# When oxidation also consumes the radicals: a shift in the logarithmic depth law

Oxygen atoms enter a titanium-nitride-lined hole of diameter $d$ and are lost at its wall in two ways: by recombination and by oxidising the liner. If recombination is the sole loss counted, the depth reached at a chosen coverage grows as

$$z_0=\lambda\ln Q+\text{constant},\qquad \lambda=\frac{d}{\sqrt{3r}},$$

where $Q$ is the fluence at the mouth and $r$ the recombination probability. The assumption examined here is that the atoms used up by oxidation may be left out of the radical balance.

## Where the assumption enters

The model uses these premises:

- The hole is a long cylinder in molecular flow with diffuse wall reflection, so the diffusivity is $D=d\bar v/3$, with $\bar v$ the mean thermal speed.
- The wall is struck at the rate $\Gamma=n\bar v/4$ per area, where $n$ is the radical density. Loss probabilities per strike are much smaller than 1.
- Recombination removes a fraction $r$ of the striking atoms, on oxidised and bare sites alike.
- A bare site is oxidised with probability $s$ per strike and takes up one atom. There are $N$ sites per area, all bare at the start, and $\theta$ is the oxidised fraction.
- The gas profile is quasi-steady, and the hole is deep enough for $\Gamma$ to vanish far from the mouth.

Balancing diffusion against wall loss in a thin slice gives

$$\frac{d\bar v}{3}\frac{\partial^2 n}{\partial z^2}=\frac{4}{d}\,\Gamma\,[r+s(1-\theta)].$$

With $n=4\Gamma/\bar v$ and $\varepsilon=s/r$, this becomes

$$\lambda^2\frac{\partial^2\Gamma}{\partial z^2}=\Gamma\,[1+\varepsilon(1-\theta)].$$

The assumption enters here: it drops the term in $\varepsilon$. The flux then decays as $e^{-z/\lambda}$, and so does the local fluence.

## Keeping the oxidation loss

Define the scaled local fluence

$$u(z,t)=\frac{s}{N}\int_0^t\Gamma(z,t')\,dt'.$$

The site balance $N\,\partial\theta/\partial t=s\Gamma(1-\theta)$ gives $\theta=1-e^{-u}$. Multiplying the flux equation by $s/N$ and integrating over time then gives

$$\lambda^2u''=u+\varepsilon(1-e^{-u}),$$

where primes denote derivatives in $z$. Multiply by $u'$ and integrate, using $u,u'\to0$ deep in the hole:

$$\lambda^2u'^2=u^2+2\varepsilon g(u),\qquad g(u)=u-1+e^{-u}.$$

Let $Q$ be the time-integrated strike rate per wall area at the mouth, so that $u$ starts there at $U=sQ/N$. The chosen coverage $\theta_*$ is reached where $u=a=-\ln(1-\theta_*)$. For $U>a$, its depth is

$$z=\lambda\int_a^U\frac{du}{\sqrt{u^2+2\varepsilon g(u)}}.$$

## The first correction

Expand the integrand to first order in $\varepsilon$ at fixed $U$:

$$\frac{1}{\sqrt{u^2+2\varepsilon g}}=\frac1u-\varepsilon\frac{g}{u^3}+\dots$$

Integration gives

$$z\approx\lambda\ln\frac{U}{a}-\varepsilon\lambda\,[G(a)-G(U)],$$

$$G(u)=\frac{2u-1+(1-u)e^{-u}}{2u^2}+\frac12\int_u^\infty\frac{e^{-t}}{t}\,dt.$$

The first term is the logarithmic law; the second is the correction. It is negative because oxidation removes atoms that would otherwise travel deeper.

As $U\to\infty$, $G(U)\to0$, and the correction tends to the constant $-\varepsilon\lambda G(a)$. The slope shows the same behaviour without an expansion:

$$\frac{dz}{d\ln U}=\frac{\lambda}{\sqrt{1+2\varepsilon g(U)/U^2}}\longrightarrow\lambda,$$

since $g(U)/U^2\to0$. At large dose, each further decade therefore adds $\lambda\ln10$, even with oxidation loss included. The intercept carries the lasting change.

## Size in the titanium-nitride-lined hole

Take $d=$ 100 nm and $r=$ 0.005. The oxidation probability is assumed to be $s=$ 0.0005, and the site density is assumed to be $N=$ 10¹⁵ cm$^{-2}$. The mouth fluence is set to $Q=$ 10²¹ cm$^{-2}$ and the chosen coverage to 0.5.

These inputs give $\lambda=$ 816 nm, $\varepsilon=$ 0.100 and $U=$ 500. The depths below belong to this model.

| Calculation | Depth at $Q/10$ (nm) | Depth at $Q$ (nm) | Gain over the decade (nm) |
|---|---:|---:|---:|
| Logarithmic law | 3493.4 | 5373.5 | 1880.1 |
| With first correction | 3433.7 | 5312.3 | 1878.6 |
| Full integral | 3435.9 | 5314.5 | 1878.6 |

At $Q$, the first correction makes the depth 61.2 nm smaller, which is 1.1 % of the logarithmic-law depth. The full integral gives a reduction of 58.9 nm.

The gain over the decade falls by 1.45 nm in first order, less than a tenth of the depth correction at $Q$. For this hole, a depth calibrated at $Q/10$ can therefore be carried to $Q$ by adding $\lambda\ln10$, with that small first-order error. A depth predicted from $s$, $N$ and $Q$ needs the intercept correction as well.

How does the depth lost to oxidation change as the mouth fluence grows? The plot shows the reduction from the logarithmic-law depth against $Q$, with $d=$ 100 nm, $r=$ 0.005, $s=$ 0.0005, $N=$ 10¹⁵ cm$^{-2}$ and $\theta_*=$ 0.5 held fixed. Both the first correction and the full integral give a reduction that rises at small fluence and then levels off, the first correction close to its limit $\varepsilon\lambda G(a)$ and the full integral slightly lower.

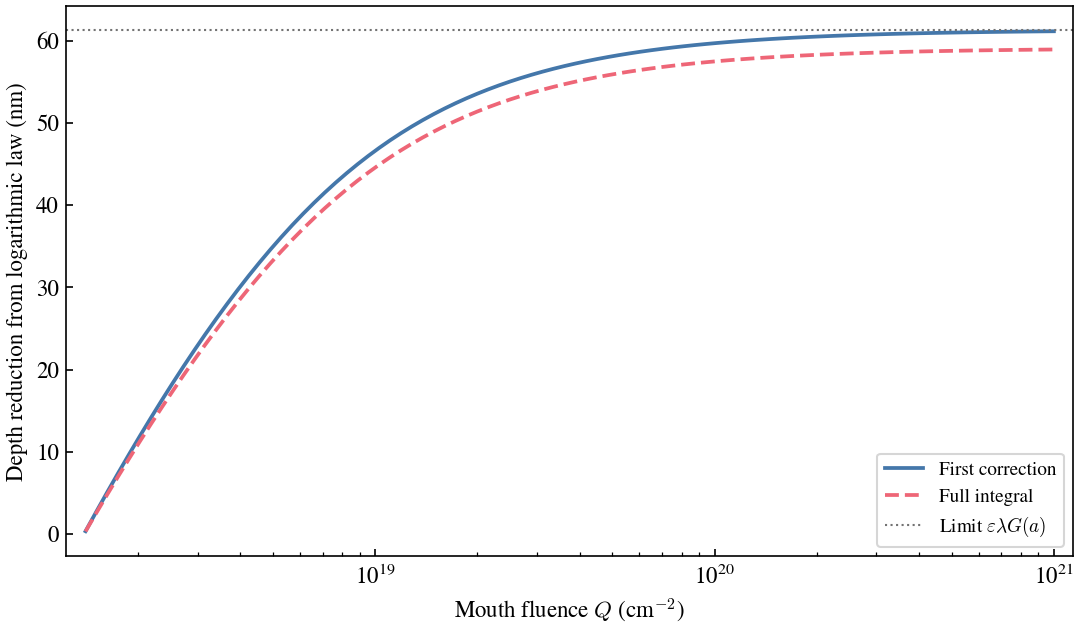

